\section*{Minimum diameter of a Si wire grown from SiCl$_4$ and H$_2$}

\textbf{Question.} A Au droplet holds the diameter of a cylindrical model Si wire at $d=20$~nm while the wire lengthens at $T_0=1250$~K by
\begin{equation}
\mathrm{SiCl_4+2H_2\rightarrow Si+4HCl}.
\end{equation}
The model has an assumed side-wall free energy $\gamma=1.2$~J/m$^2$, an assumed atomic volume $\Omega=0.02$~nm$^3$, an assumed reaction enthalpy $h=2.5$~eV per Si atom and an assumed saturation ratio $S_0=1.5$ of the gas over bulk Si. Starting each time from this reference state, one condition is changed:

\begin{itemize}
\item[(a)] the partial pressure of SiCl$_4$ is doubled;
\item[(b)] the partial pressure of HCl is multiplied by 1.05;
\item[(c)] the total pressure is multiplied by 1.2 at fixed gas composition;
\item[(d)] the total pressure is doubled at fixed gas composition;
\item[(e)] the temperature is raised by 10~K at fixed partial pressures.
\end{itemize}

Predict how the minimum diameter responds, first by reasoning and then by calculation. State whether the wire can still lengthen.

\textbf{Premises.} The gas is ideal, and growth does not alter its composition. The chemical potential of bulk Si does not depend on pressure. The quantities $\gamma$, $\Omega$ and $h$ stay constant under all changes. The droplet and the wire tip advance without change of shape or composition, and the wire is free of strain energy.

\textbf{The result to be used.} A wire of $N$ atoms and length $L$ has the volume $N\Omega=\pi d^2L/4$, so its side area is $\pi dL=4N\Omega/d$. Let $\Delta\mu$ be the chemical potential of Si in the gas minus that in the bulk solid, per atom. Droplet, tip and foot contribute a constant, and the free energy of forming the wire from the gas is
\begin{equation}
\Delta G=-N\Delta\mu+\frac{4\gamma\Omega}{d}N+\text{const}.
\end{equation}
Lengthening lowers $\Delta G$ if the net driving force per atom is positive:
\begin{equation}
\varphi=\Delta\mu-\frac{4\gamma\Omega}{d}>0.
\end{equation}
For $\Delta\mu>0$ this means
\begin{equation}
d>d_{\min}=\frac{4\gamma\Omega}{\Delta\mu}.
\end{equation}
For $\Delta\mu\le 0$ no diameter satisfies the condition.

With the equilibrium constant $K$ and the standard pressure $p^\circ$, the driving force is
\begin{equation}
\Delta\mu=k_{\mathrm B}T\ln S,\qquad
S=K\,\frac{p_{\mathrm{SiCl_4}}\,p_{\mathrm{H_2}}^2\,p^\circ}{p_{\mathrm{HCl}}^4}.
\end{equation}

\textbf{Reasoning.} The surface cost $4\gamma\Omega/d$ is the same in all five cases. Each change therefore acts through $\Delta\mu$, and a larger $\Delta\mu$ means a smaller $d_{\min}$.

(a) SiCl$_4$ is a reactant with exponent 1. $S$ doubles, so $d_{\min}$ falls.

(b) HCl is a product with exponent 4. $S$ is divided by $1.05^4=1.216$, so $d_{\min}$ rises.

(c) Three gas molecules become four. A common pressure factor $r$ changes $S$ by $r^{1+2-4}=1/r$, so compression raises $d_{\min}$. Since $1.05^4>1.2$, the rise is smaller than in (b).

(d) $S$ becomes $S_0/2=0.750$, which is below 1. Then $\Delta\mu<0$, and a wire of any diameter is unable to lengthen.

(e) The reaction is endothermic, $h>0$. Since $\Delta\mu$ is minus the reaction Gibbs energy per Si atom, the Gibbs--Helmholtz equation reads
\begin{equation}
\frac{\partial}{\partial T}\left(\frac{\Delta\mu}{T}\right)=\frac{h}{T^2}.
\end{equation}
Heating raises $\Delta\mu$, and $d_{\min}$ falls.

\textbf{Calculation.} In the reference state
\begin{equation}
\Delta\mu_0=k_{\mathrm B}T_0\ln S_0=43.7\ \text{meV},\qquad
d_{\min,0}=13.7\ \text{nm}.
\end{equation}
The surface cost at the given diameter is $4\gamma\Omega/d=30.0$~meV. For the pressure changes,
\begin{align}
\Delta\mu_a&=\Delta\mu_0+k_{\mathrm B}T_0\ln 2,\\
\Delta\mu_b&=\Delta\mu_0-4k_{\mathrm B}T_0\ln 1.05,\\
\Delta\mu_c&=\Delta\mu_0-k_{\mathrm B}T_0\ln 1.2,\\
\Delta\mu_d&=\Delta\mu_0-k_{\mathrm B}T_0\ln 2.
\end{align}
For (e), integration of the Gibbs--Helmholtz equation from $T_0$ to $T$ at constant $h$ gives
\begin{equation}
\frac{\Delta\mu_e}{T}=\frac{\Delta\mu_0}{T_0}+h\left(\frac1{T_0}-\frac1T\right),
\end{equation}
and multiplication by $T$ gives
\begin{equation}
\Delta\mu_e=\Delta\mu_0+(\Delta\mu_0+h)\,\frac{T-T_0}{T_0}.
\end{equation}

\begin{center}
\begin{tabular}{lrrrl}
Case & $\Delta\mu$ (meV) & $d_{\min}$ (nm) & $\varphi$ (meV) & Can lengthen?\\
\hline
Reference & $43.7$ & $13.7$ & $13.7$ & yes\\
(a) & $118$ & $5.06$ & $88.4$ & yes\\
(b) & $22.7$ & $26.5$ & $-7.31$ & no\\
(c) & $24.0$ & $24.9$ & $-5.92$ & no\\
(d) & $-31.0$ & none & $-60.9$ & no\\
(e) & $64.0$ & $9.36$ & $34.1$ & yes\\
\end{tabular}
\end{center}

The signs agree with the reasoning. Relative to the reference, $d_{\min}$ is multiplied by 0.369 in (a), 1.93 in (b), 1.82 in (c) and 0.682 in (e).

Cases (b) and (c) differ from (d) in kind. In (b) and (c) the gas still deposits bulk Si, because $\Delta\mu>0$, and a model wire thicker than the new $d_{\min}$ can lengthen. In (d) bulk Si itself is unstable against the gas. Inserting the negative $\Delta\mu_d$ into $4\gamma\Omega/\Delta\mu$ would give a negative length, which is not a diameter. The boundary between the two situations under compression lies at the pressure factor $r=S_0=1.5$, where $\Delta\mu=0$; $d_{\min}$ grows without bound as $r$ approaches this value from below.

How far can the gas be compressed before the wire can no longer lengthen, and how far before bulk Si can no longer be deposited? The figure shows $\Delta\mu$ against the total pressure factor $r$ at fixed gas composition and $T_0=1250$ K, with the surface cost for $d=20$ nm as a horizontal line. The curve falls below the surface cost at $r=1.14$ and below zero at $r=1.5$; between these two factors the gas still deposits bulk Si, but this wire cannot lengthen.

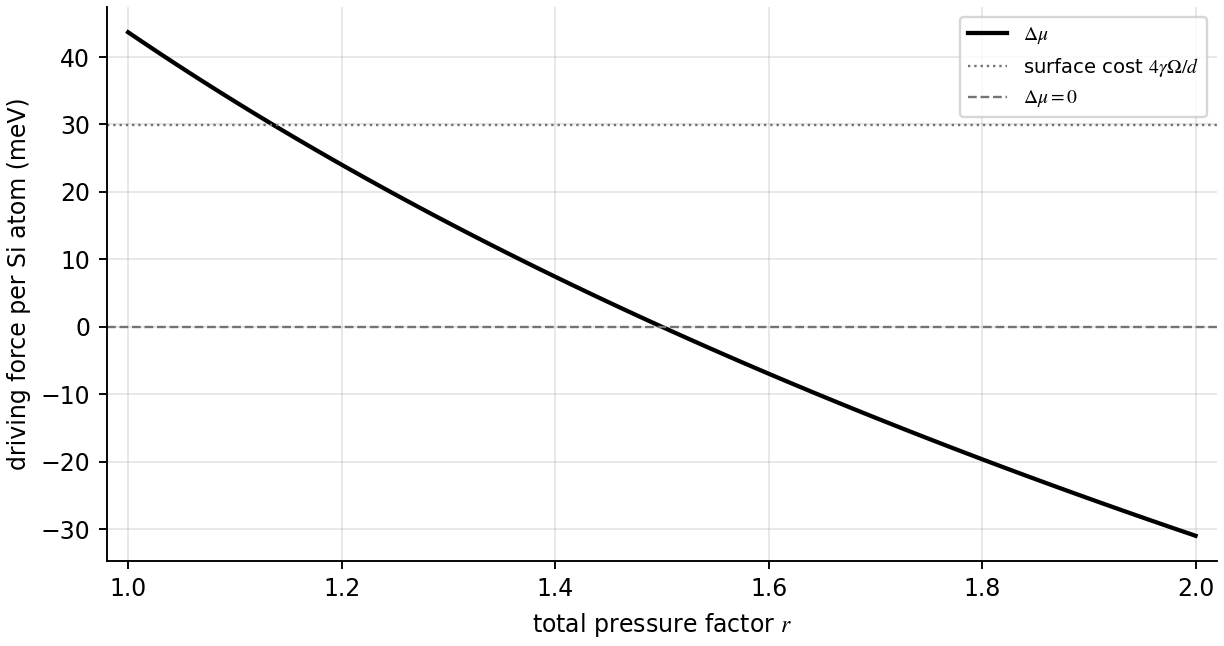

